\textbf{Student.} A solid has normal modes, and each mode has a quantum free energy. A liquid has no fixed set of modes. How can one formula correct the classical free energy of both?

\textbf{Lecturer.} By never introducing modes. Take a water film between an oxidised silicon wafer and a flat lid. We ask how the quantum mechanics of the molecules' translation changes the film's free energy, and then how it moves the film's melting temperature. These are the premises.
\begin{enumerate}
\item There are $N$ rigid molecules of mass $M$. Their centres move by quantum mechanics, while their orientations $\Omega$ are treated classically.
\item The potential energy $U$ is a smooth function of centres and orientations. It includes the forces from the wafer, the lid and soft side walls, all held at rest.
\item Exchange of identical molecules enters through the factor $1/N!$ alone.
\item A phase is a region $D$ of configuration space. At its border $e^{-U/kT}$ and its product with $\nabla U$ vanish.
\item The expansion in powers of $\hbar$ may be integrated term by term, and we keep it through $\hbar^2$.
\end{enumerate}

\textbf{Student.} So the answer will not contain the quantum correction of the rotations.

\textbf{Lecturer.} Correct, premise 1 leaves it out. Number the Cartesian coordinates of the centres $x_j$, with $j=1,\dots,n$ and $n=3N$. Give each a mass $m_j$, which here equals $M$. Write $\beta=1/kT$, $\partial_j=\partial/\partial x_j$, $U_j=\partial_jU$ and $U_{jk}=\partial_j\partial_kU$. At fixed orientations the Hamiltonian is
\begin{equation}
H=-\sum_j\frac{\hbar^2}{2m_j}\partial_j^2+U .
\end{equation}
The partition function of a phase is
\begin{equation}
Z=\frac{C^N}{N!}\int_D d\Omega\,d^nx\;\langle x|e^{-\beta H}|x\rangle ,
\end{equation}
where $d\Omega$ is the classical orientation measure. The factor $C$ comes from the rotational momenta and depends on temperature alone.

\textbf{Student.} The operators $\partial_j^2$ and $U$ do not commute, so you may not split $e^{-\beta H}$ into two exponentials.

\textbf{Lecturer.} I won't split it. I let it act on plane waves $\langle x|p\rangle=(2\pi\hbar)^{-n/2}e^{ip\cdot x/\hbar}$. Inserting their completeness relation gives
\begin{equation}
\langle x|e^{-\beta H}|x\rangle=\int\frac{d^np}{(2\pi\hbar)^n}\,u,\qquad
u=e^{-ip\cdot x/\hbar}\left(e^{-\beta H}e^{ip\cdot x/\hbar}\right).
\end{equation}
At $\beta=0$ we have $u=1$. Differentiating with respect to $\beta$ brings down $-H$:
\begin{equation}
\frac{\partial u}{\partial\beta}=-e^{-ip\cdot x/\hbar}\,H\left(e^{ip\cdot x/\hbar}u\right).
\end{equation}
Moving the plane wave through a derivative replaces $\partial_j$ by $\partial_j+ip_j/\hbar$. Squaring this sum and multiplying by $\hbar^2/2m_j$ yields
\begin{equation}
\frac{\partial u}{\partial\beta}=-\left(\sum_j\frac{p_j^2}{2m_j}+U\right)u
+\sum_j\left(\frac{i\hbar p_j}{m_j}\partial_ju+\frac{\hbar^2}{2m_j}\partial_j^2u\right).
\end{equation}

\textbf{Student.} If I drop the terms with $\hbar$, I get the classical Boltzmann factor.

\textbf{Lecturer.} Yes, so factor it out:
\begin{equation}
u=\exp\left[-\beta\left(\sum_j\frac{p_j^2}{2m_j}+U\right)\right]w,\qquad w=1\ \text{at}\ \beta=0 .
\end{equation}
The derivatives in the equation for $u$ act on $e^{-\beta U}w$ as well:
\begin{align}
e^{\beta U}\partial_j(e^{-\beta U}w)&=\partial_jw-\beta U_jw,\\
e^{\beta U}\partial_j^2(e^{-\beta U}w)&=\partial_j^2w-2\beta U_j\partial_jw-\beta U_{jj}w+\beta^2U_j^2w .
\end{align}
The classical energy cancels against the $\beta$-derivative of the exponential, which leaves
\begin{equation}
\begin{split}
\frac{\partial w}{\partial\beta}={}&\sum_j\frac{i\hbar p_j}{m_j}\left(\partial_jw-\beta U_jw\right)\\
&+\sum_j\frac{\hbar^2}{2m_j}\left(\partial_j^2w-2\beta U_j\partial_jw-\beta U_{jj}w+\beta^2U_j^2w\right).
\end{split}
\end{equation}
Now set $w=1+\hbar w_1+\hbar^2w_2+\dots$ and collect powers of $\hbar$. The first power gives
\begin{equation}
\frac{\partial w_1}{\partial\beta}=-i\beta\sum_j\frac{p_jU_j}{m_j},\qquad
w_1=-\frac{i\beta^2}{2}\sum_j\frac{p_jU_j}{m_j}.
\end{equation}

\textbf{Student.} That is imaginary. A free energy can't have an imaginary part.

\textbf{Lecturer.} Look at its parity. It is odd in $p$, while the Gaussian $e^{-\beta p_j^2/2m_j}$ is even, so the momentum integral removes it. The same holds for every odd power. Reversing the signs of both $\hbar$ and $p$ leaves the equation for $w$ and its starting value unchanged, so $w_k$ has the parity of $k$ in $p$. The first correction to $Z$ is therefore of order $\hbar^2$, and the next is of order $\hbar^4$.

\textbf{Student.} Then why keep $w_1$?

\textbf{Lecturer.} Because it feeds $w_2$. The second power of $\hbar$ reads
\begin{equation}
\frac{\partial w_2}{\partial\beta}=\sum_j\frac{ip_j}{m_j}\left(\partial_jw_1-\beta U_jw_1\right)
+\sum_j\frac{1}{2m_j}\left(\beta^2U_j^2-\beta U_{jj}\right).
\end{equation}
Inserting $w_1$, the two factors of $i$ make the first sum real:
\begin{equation}
\sum_j\frac{ip_j}{m_j}\left(\partial_jw_1-\beta U_jw_1\right)
=\sum_{j,k}\frac{p_jp_k}{m_jm_k}\left(\frac{\beta^2}{2}U_{jk}-\frac{\beta^3}{2}U_jU_k\right).
\end{equation}
Integrating over $\beta$ from zero, where $w_2=0$, we find
\begin{equation}
\begin{split}
w_2={}&\sum_{j,k}\frac{p_jp_k}{m_jm_k}\left(\frac{\beta^3}{6}U_{jk}-\frac{\beta^4}{8}U_jU_k\right)\\
&+\sum_j\frac{1}{m_j}\left(\frac{\beta^3}{6}U_j^2-\frac{\beta^2}{4}U_{jj}\right).
\end{split}
\end{equation}

\textbf{Student.} The double sum couples every pair of coordinates. That looks hopeless for a liquid.

\textbf{Lecturer.} The momentum average decouples them. With the Gaussian weight, $\overline{p_jp_k}=\delta_{jk}m_j/\beta$. Each double sum becomes a single one:
\begin{equation}
\begin{split}
\overline{w_2}&=\sum_j\frac{1}{m_j}\left[\left(\frac16-\frac14\right)\beta^2U_{jj}
+\left(\frac16-\frac18\right)\beta^3U_j^2\right]\\
&=\sum_j\frac{1}{m_j}\left(-\frac{\beta^2}{12}U_{jj}+\frac{\beta^3}{24}U_j^2\right).
\end{split}
\end{equation}

\textbf{Student.} Now I have a curvature term and a force term with opposite signs. Which one wins?

\textbf{Lecturer.} After the average over positions they are the same quantity. Let $\langle\dots\rangle$ denote the classical average over the region $D$ with weight $e^{-\beta U}$. Consider
\begin{equation}
\partial_j\left(U_je^{-\beta U}\right)=\left(U_{jj}-\beta U_j^2\right)e^{-\beta U}.
\end{equation}
The integral of the left side over $D$ is a border term, which premise 4 sets to zero. Hence
\begin{equation}
\langle U_{jj}\rangle=\beta\langle U_j^2\rangle .
\end{equation}

\textbf{Student.} But the orientations are integrated over as well.

\textbf{Lecturer.} The integration by parts is done in the centres at fixed orientations, and the integral over $\Omega$ follows. Inserting the identity, we get
\begin{equation}
\langle\overline{w_2}\rangle=\left(-\frac1{12}+\frac1{24}\right)\beta^3\sum_j\frac{\langle U_j^2\rangle}{m_j}
=-\frac{\beta^3}{24}\sum_j\frac{\langle U_j^2\rangle}{m_j}.
\end{equation}
The classical partition function is the same expression with $w=1$,
\begin{equation}
Z_{\rm cl}=\frac{C^N}{N!}\prod_j\left(\frac{m_j}{2\pi\hbar^2\beta}\right)^{1/2}\int_D d\Omega\,d^nx\;e^{-\beta U},
\end{equation}
so that $Z=Z_{\rm cl}\left(1+\hbar^2\langle\overline{w_2}\rangle+O(\hbar^4)\right)$. With $F=-kT\ln Z$ and $\ln(1+\epsilon)=\epsilon+O(\epsilon^2)$,
\begin{equation}
F-F_{\rm cl}=-\frac{\hbar^2}{\beta}\langle\overline{w_2}\rangle+O(\hbar^4).
\end{equation}
Group the three components belonging to each molecule $i$ into the force $\mathbf f_i=-\nabla_iU$. Then, through order $\hbar^2$,
\begin{equation}
\boxed{F-F_{\rm cl}=\frac{\hbar^2}{24(kT)^2}\sum_i\frac{\langle|\mathbf f_i|^2\rangle}{m_i}
=\frac{\hbar^2}{24kT}\sum_i\frac{\langle\nabla_i^2U\rangle}{m_i}.}
\end{equation}
This is the Wigner--Kirkwood correction.

\textbf{Student.} I object to the second form. In a liquid a molecule may sit where the potential curves downwards. Could the correction become negative there?

\textbf{Lecturer.} A single configuration can have a negative Laplacian. The average can't, because it equals $\beta$ times an average of squares. At this order the correction is never negative, in either phase.

\textbf{Student.} And where did you use that the phase is liquid or solid?

\textbf{Lecturer.} Only in choosing $D$. The derivation needs forces and a Boltzmann weight that vanishes at the border, but neither equilibrium sites nor small displacements.

\textbf{Student.} Then the formula must also reproduce the oscillator I know. Let me try it. For one coordinate with $U=m\omega^2x^2/2$, equipartition gives $\langle m\omega^2x^2\rangle=kT$. The mean-square force is
\begin{equation}
\langle f^2\rangle=m^2\omega^4\langle x^2\rangle=m\omega^2kT ,
\end{equation}
and the correction becomes
\begin{equation}
F-F_{\rm cl}=\frac{(\hbar\omega)^2}{24kT}.
\end{equation}

\textbf{Lecturer.} Compare it with the level sum. The levels $\hbar\omega(\nu+\tfrac12)$ form a geometric series, so $F=kT\ln[2\sinh(z/2)]$ with $z=\hbar\omega/kT$. The classical value is $F_{\rm cl}=kT\ln z$. The difference is
\begin{equation}
F-F_{\rm cl}=kT\ln\frac{\sinh(z/2)}{z/2}=kT\left(\frac{z^2}{24}+O(z^4)\right),
\end{equation}
because $\sinh y=y+y^3/6+\dots$ with $y=z/2$. The leading term is yours.

\textbf{Student.} I expected the zero-point energy $\hbar\omega/2$, which is linear in $\hbar$.

\textbf{Lecturer.} That is the limit of large $z$, where $F$ tends to $\hbar\omega/2$. We expanded at small $z$. The full logarithm contains the zero-point energy already, so adding $\hbar\omega/2$ to the correction would count it twice.

\textbf{Student.} Now the melting temperature. Your formula compares $F$ and $F_{\rm cl}$ at the same volume. The film melts at a given pressure on the lid, and the quantum correction will make it swell or shrink.

\textbf{Lecturer.} Keep $N$ and the film's area fixed, and let the lid move, so the volume $V$ can vary. Write $F=F_{\rm cl}+F_{\rm q}$. The Gibbs energy of a phase at pressure $P$ is
\begin{equation}
G(T,P)=\min_V\left[F_{\rm cl}(T,V)+F_{\rm q}(T,V)+PV\right].
\end{equation}
Let $V_0$ be the classical minimum. The correction moves the minimum by an amount of order $\hbar^2$. Since $F_{\rm cl}+PV$ is stationary at $V_0$, this displacement changes $G$ only at order $\hbar^4$. Therefore
\begin{equation}
G(T,P)=G_{\rm cl}(T,P)+F_{\rm q}(T,V_0)+O(\hbar^4).
\end{equation}
The swelling you worry about drops out at our order.

\textbf{Student.} So each phase gets its own $F_{\rm q}$ at its own classical volume.

\textbf{Lecturer.} Yes. Let $\Delta$ mean liquid minus frozen. At the classical melting temperature $T_0$ we have $\Delta G_{\rm cl}=0$, and at constant pressure $\partial\Delta G_{\rm cl}/\partial T=-\Delta S$. Here $\Delta S>0$ is the classical entropy of melting. Put $T_{\rm m}=T_0+\delta T$. Equality of the corrected Gibbs energies requires
\begin{equation}
0=-\Delta S\,\delta T+\Delta F_{\rm q}(T_0)+O(\hbar^4).
\end{equation}
The change of $\Delta F_{\rm q}$ over the interval $\delta T$ belongs to the remainder, because $\Delta F_{\rm q}$ and $\delta T$ are each of order $\hbar^2$. Hence
\begin{equation}
\boxed{\delta T=\frac{\Delta F_{\rm q}(T_0)}{\Delta S}.}
\end{equation}

\textbf{Student.} Give me the sign in words, or I'll lose it.

\textbf{Lecturer.} The phase with the larger mean-square force pays the larger quantum cost when all masses are equal. If that is the frozen phase, $\Delta F_{\rm q}$ is negative and melting moves to a lower temperature.

\textbf{Student.} Then put numbers on the film.

\textbf{Lecturer.} The mass of a water molecule is $M=$ 18.015~amu. The rest are assumed parameters of a model film: a classical melting temperature of 270~K, an entropy of melting of 2.5\,$k$ per molecule, and root-mean-square forces on a molecule's centre of 4.1~eV/nm in the liquid and 4.4~eV/nm in the frozen film. The mean includes all molecules of the film, so the wafer and the lid contribute to it. Per molecule,
\begin{equation}
\frac{F_{\rm q}}{N}=\frac{\hbar^2f_{\rm rms}^2}{24M(kT_0)^2}.
\end{equation}
This is 3.00~meV in the liquid and 3.46~meV in the frozen film.

\textbf{Student.} Is $\hbar$ small enough here? At this temperature $kT_0$ is 23.3~meV, and I'd like to see an expansion parameter.

\textbf{Lecturer.} We can test it on a harmonic stand-in: three equal oscillators per molecule with the mean-square force of the frozen film. The oscillator result gives $F_{\rm q}/N=3kT_0z^2/24$, so
\begin{equation}
z=\left(\frac{8F_{\rm q}}{NkT_0}\right)^{1/2}.
\end{equation}
Its value is 1.09, which is not small. What matters for the stand-in is the whole function, $3kT_0\ln[\sinh(z/2)/(z/2)]$, which gives 3.42~meV. The ratio of this to the leading term is 0.990.

How does the leading term depart from the whole function as $z$ grows? The plot shows both for three equal oscillators per molecule, as $F_{\rm q}/N$ in units of $kT_0$, with the stand-in's $z$ marked. At the mark the two curves almost coincide, while at larger $z$ the leading term climbs well above the whole function.

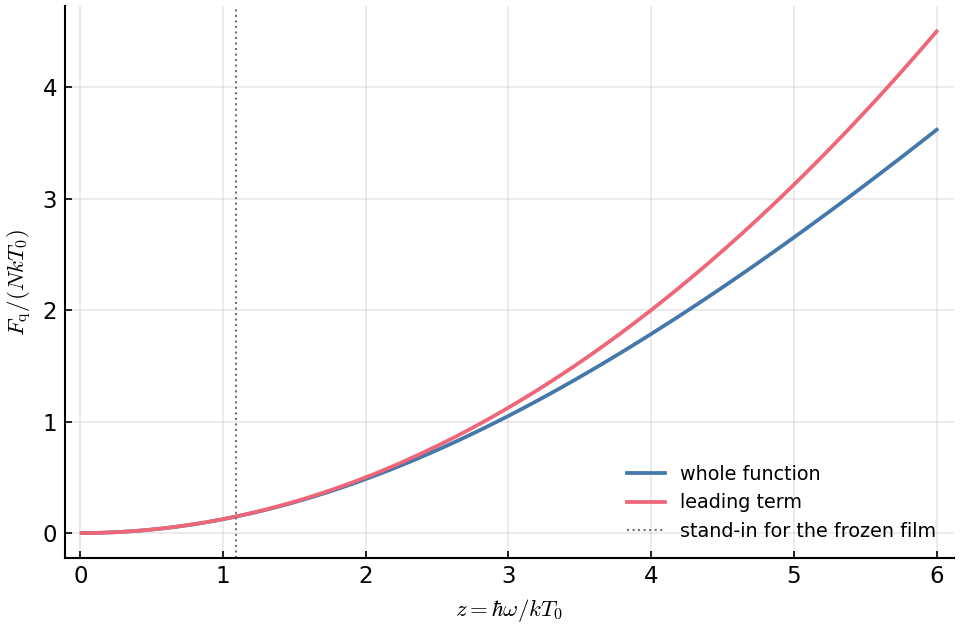

\textbf{Student.} That tests the stand-in, not the anharmonic film.

\textbf{Lecturer.} Agreed. For the film itself we rely on premise 5. The difference between its phases is
\begin{equation}
\frac{\Delta F_{\rm q}}{N}=\frac{\hbar^2}{24M(kT_0)^2}\left(f_{\rm rms,liquid}^2-f_{\rm rms,frozen}^2\right),
\end{equation}
which is −0.455~meV. Dividing by the entropy of melting per molecule gives $\delta T=$ −2.11~K. In this model, the quantum translation of the molecules moves the film's melting temperature from 270~K to 267.9~K.